# Quantum efficiency of a negative-affinity photocathode: a chain of problems

**Model and conventions.** Light enters a p-type semiconductor through its emitting surface at $x=0$, and $x$ increases into the material. Emission leaves through the same surface, which defines reflection mode. The premises are:

- The layer is uniform, field-free and thick enough to be treated as a half-space. Illumination is uniform across the surface, so the problem is one-dimensional.
- A fraction $R$ of the incident photons is reflected. The rest are absorbed with coefficient $\alpha$, and each absorbed photon creates one conduction electron.
- Each electron thermalises at the depth where it was created. It then diffuses with diffusion constant $D$ and recombines with lifetime $\tau$. The diffusion length is $L=\sqrt{D\tau}$.
- The surface removes every electron that reaches it. A fraction $P$ of these arrivals is emitted into vacuum, and the others are lost at the surface. None return to the bulk.

The quantum efficiency QE is the number of emitted electrons per incident photon.

## Problem 1: From one depth to the surface

Electrons are created at a steady rate $S$ per unit area in a thin sheet at depth $s$. What fraction of them reaches the surface?

**Solution.** Away from the sheet, the steady excess electron density $n$ obeys

$$D\frac{d^2n}{dx^2}-\frac{n}{\tau}=0,\qquad\text{or}\qquad \frac{d^2n}{dx^2}=\frac{n}{L^2}.$$

The absorbing surface requires $n(0)=0$, and the density must vanish deep in the layer. Hence

$$n=A\sinh\frac{x}{L}\quad(x<s),\qquad n=B\,e^{-x/L}\quad(x>s).$$

Two conditions hold at the sheet. The density is continuous:

$$A\sinh\frac{s}{L}=B\,e^{-s/L}.$$

The currents flowing away on the two sides add up to the supply:

$$D\left[\frac{dn}{dx}\right]_{s^-}-D\left[\frac{dn}{dx}\right]_{s^+}=\frac{D}{L}\left(A\cosh\frac{s}{L}+B\,e^{-s/L}\right)=S.$$

Replacing $B\,e^{-s/L}$ by $A\sinh(s/L)$ and using $\cosh z+\sinh z=e^{z}$ gives

$$A=\frac{SL}{D}\,e^{-s/L}.$$

The flux towards the surface is $D\,dn/dx$ at $x=0$, which equals $DA/L=S\,e^{-s/L}$. The fraction that arrives is therefore

$$p(s)=e^{-s/L}.$$

An electron created one diffusion length below the surface arrives with probability $1/e$.

## Problem 2: From one depth to the whole absorption profile

What fraction $F$ of all photoexcited electrons reaches the surface?

**Solution.** Of the absorbed photons, the fraction absorbed between $s$ and $s+ds$ is $\alpha e^{-\alpha s}\,ds$. The diffusion equation and its boundary conditions are linear, so the arrivals from different depths add:

$$F=\int_0^\infty \alpha e^{-\alpha s}\,e^{-s/L}\,ds=\frac{\alpha}{\alpha+1/L}=\frac{\alpha L}{1+\alpha L}.$$

The remaining fraction, $1-F=1/(1+\alpha L)$, recombines in the bulk.

The product $\alpha L$ compares the diffusion length with the absorption length $1/\alpha$. When the two lengths are equal, half of the electrons arrive. For $\alpha L\to\infty$ the fraction tends to 1, and for $\alpha L\to0$ it approaches $\alpha L$.

## Problem 3: From arrivals to a straight line

Find the QE. Then arrange it so that $P$ and $L$ can be read from measurements at several wavelengths.

**Solution.** An incident photon must be absorbed, its electron must reach the surface, and the electron must escape. Multiplying the three fractions gives

$$\boxed{\mathrm{QE}=(1-R)\,P\,\frac{\alpha L}{1+\alpha L}}$$

Dividing $1-R$ by this expression gives

$$\frac{1-R}{\mathrm{QE}}=\frac1P+\frac{1}{PL}\,\frac1\alpha .$$

Let $P$ and $L$ be the same at all wavelengths used. With $u=1/\alpha$ on the horizontal axis and $y=(1-R)/\mathrm{QE}$ on the vertical axis, the points then lie on a straight line with

$$\text{intercept } a=\frac1P,\qquad \text{slope } b=\frac1{PL},\qquad L=\frac ab .$$

Two checks follow:

- **Intercept.** Since $P$ is a probability, $a$ cannot be smaller than 1. A smaller fitted value contradicts the model or the data.
- **Calibration.** Suppose an error in the measured light power multiplies every QE by the same factor $k$. Then $a$ and $b$ are both divided by $k$. The extracted $P$ is wrong by the factor $k$, but $L=a/b$ is unaffected.

## Problem 4: Calibrating a GaAsP cathode

A model GaAsP cathode satisfies the premises above. Its absorption coefficients and reflectances are assumed values, and its QE readings are made up for the exercise:

| Wavelength (nm) | $\alpha$ (cm$^{-1}$), assumed | $R$, assumed | QE reading |
|---|---|---|---|
| 480 | 8 × 10⁴ | 0.32 | 0.30 |
| 580 | 2 × 10⁴ | 0.28 | 0.24 |

Find $P$ and $L$.

**Solution.** First convert each row to a point on the line:

| Wavelength (nm) | $u=1/\alpha$ (nm) | $y=(1-R)/\mathrm{QE}$ |
|---|---|---|
| 480 | 125 | 2.27 |
| 580 | 500 | 3.00 |

The slope and intercept are

$$b=\frac{y_2-y_1}{u_2-u_1},\qquad a=y_1-b\,u_1 .$$

They evaluate to $b=$ 1.96 × 10⁴ cm$^{-1}$ and $a=$ 2.02. The intercept exceeds 1, as required. The model parameters are therefore

- $P=1/a=$ 0.495
- $L=a/b=$ 1030 nm

Two readings fix two parameters, so they cannot test whether the line is straight. A third wavelength would provide that test.

## Problem 5: Green response and room for improvement

The same cathode receives 1 mW of green light at 532 nm. At this wavelength, assume $\alpha=$ 4 × 10⁴ cm$^{-1}$ and $R=$ 0.30. Find the QE and the emitted current. Which would offer the larger possible gain, a better bulk or a better surface?

**Solution.** Here $\alpha L=$ 4.14, so the fraction reaching the surface is $F=$ 0.805. The boxed result gives QE $=$ 0.279.

Light of power $W$ and wavelength $\lambda$ delivers $W\lambda/(hc)$ photons per unit time. With elementary charge $e$, the magnitude of the emitted current is

$$I=\mathrm{QE}\,\frac{e\,W\lambda}{hc},$$

which gives 0.120 mA when all emitted electrons are collected.

Now improve one parameter at a time, with the others fixed:

- **Bulk:** letting $L\to\infty$ multiplies the QE by $1+1/(\alpha L)=$ 1.24.
- **Surface:** raising $P$ to 1 multiplies the QE by $1/P=$ 2.02.

For this model cathode the surface offers the larger possible gain in the green.

## Problem 6: Has the surface or the bulk degraded?

Later, the green QE of the model cathode has dropped to 0.80 of its original value. Assume that $\alpha$ and $R$ are unchanged and that just one of $P$ and $L$ has fallen. How can a second reading at 580 nm identify which one?

**Solution.** If $P$ has fallen, the boxed result changes by the same factor at every wavelength. The QE at 580 nm must then also be 0.80 of its original value.

If $L$ has fallen to $L'$, the ratio of new to old QE is

$$\rho(u)=\frac{1+u/L}{1+u/L'},\qquad \frac{d\rho}{du}=\frac{1/L-1/L'}{(1+u/L')^2}<0 .$$

The loss is thus greater where light penetrates more deeply. Let $r$ be the observed green ratio and $u_g$ the green absorption length. Setting $\rho(u_g)=r$ and solving for $L'$ gives

$$L'=\frac{r\,u_g L}{u_g+(1-r)L}.$$

This yields $L'=$ 453 nm. At 580 nm the predicted ratio is then $\rho(u_2)=$ 0.705.

The two curves cross at the green absorption length, 250 nm, and are clearly apart at that of the second reading, 500 nm. They show the ratio of new to old QE against $u$ with $\alpha$ and $R$ unchanged, one for a fall of $P$ alone to 0.80 of its original value, the other for a fall of $L$ alone from 1030 nm to 453 nm.

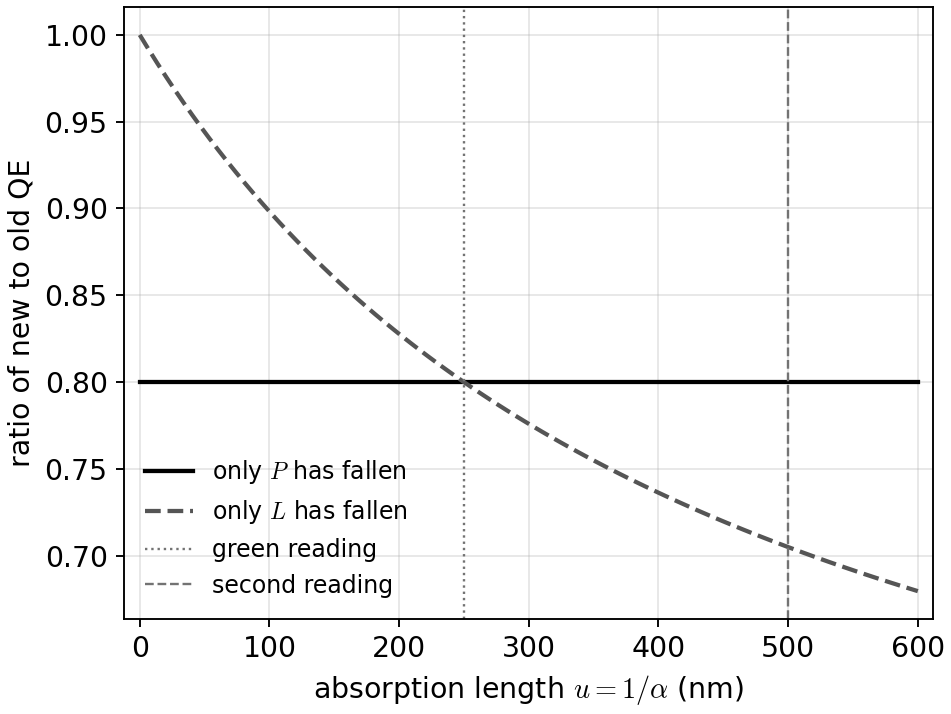

The second reading separates the two cases:

| Ratio of new to old QE at 580 nm | Parameter that has fallen |
|---|---|
| 0.80 | escape probability $P$ |
| 0.705 | diffusion length $L$ |

If both parameters may have changed, repeating the two-wavelength calibration of Problem 4 gives their new values separately.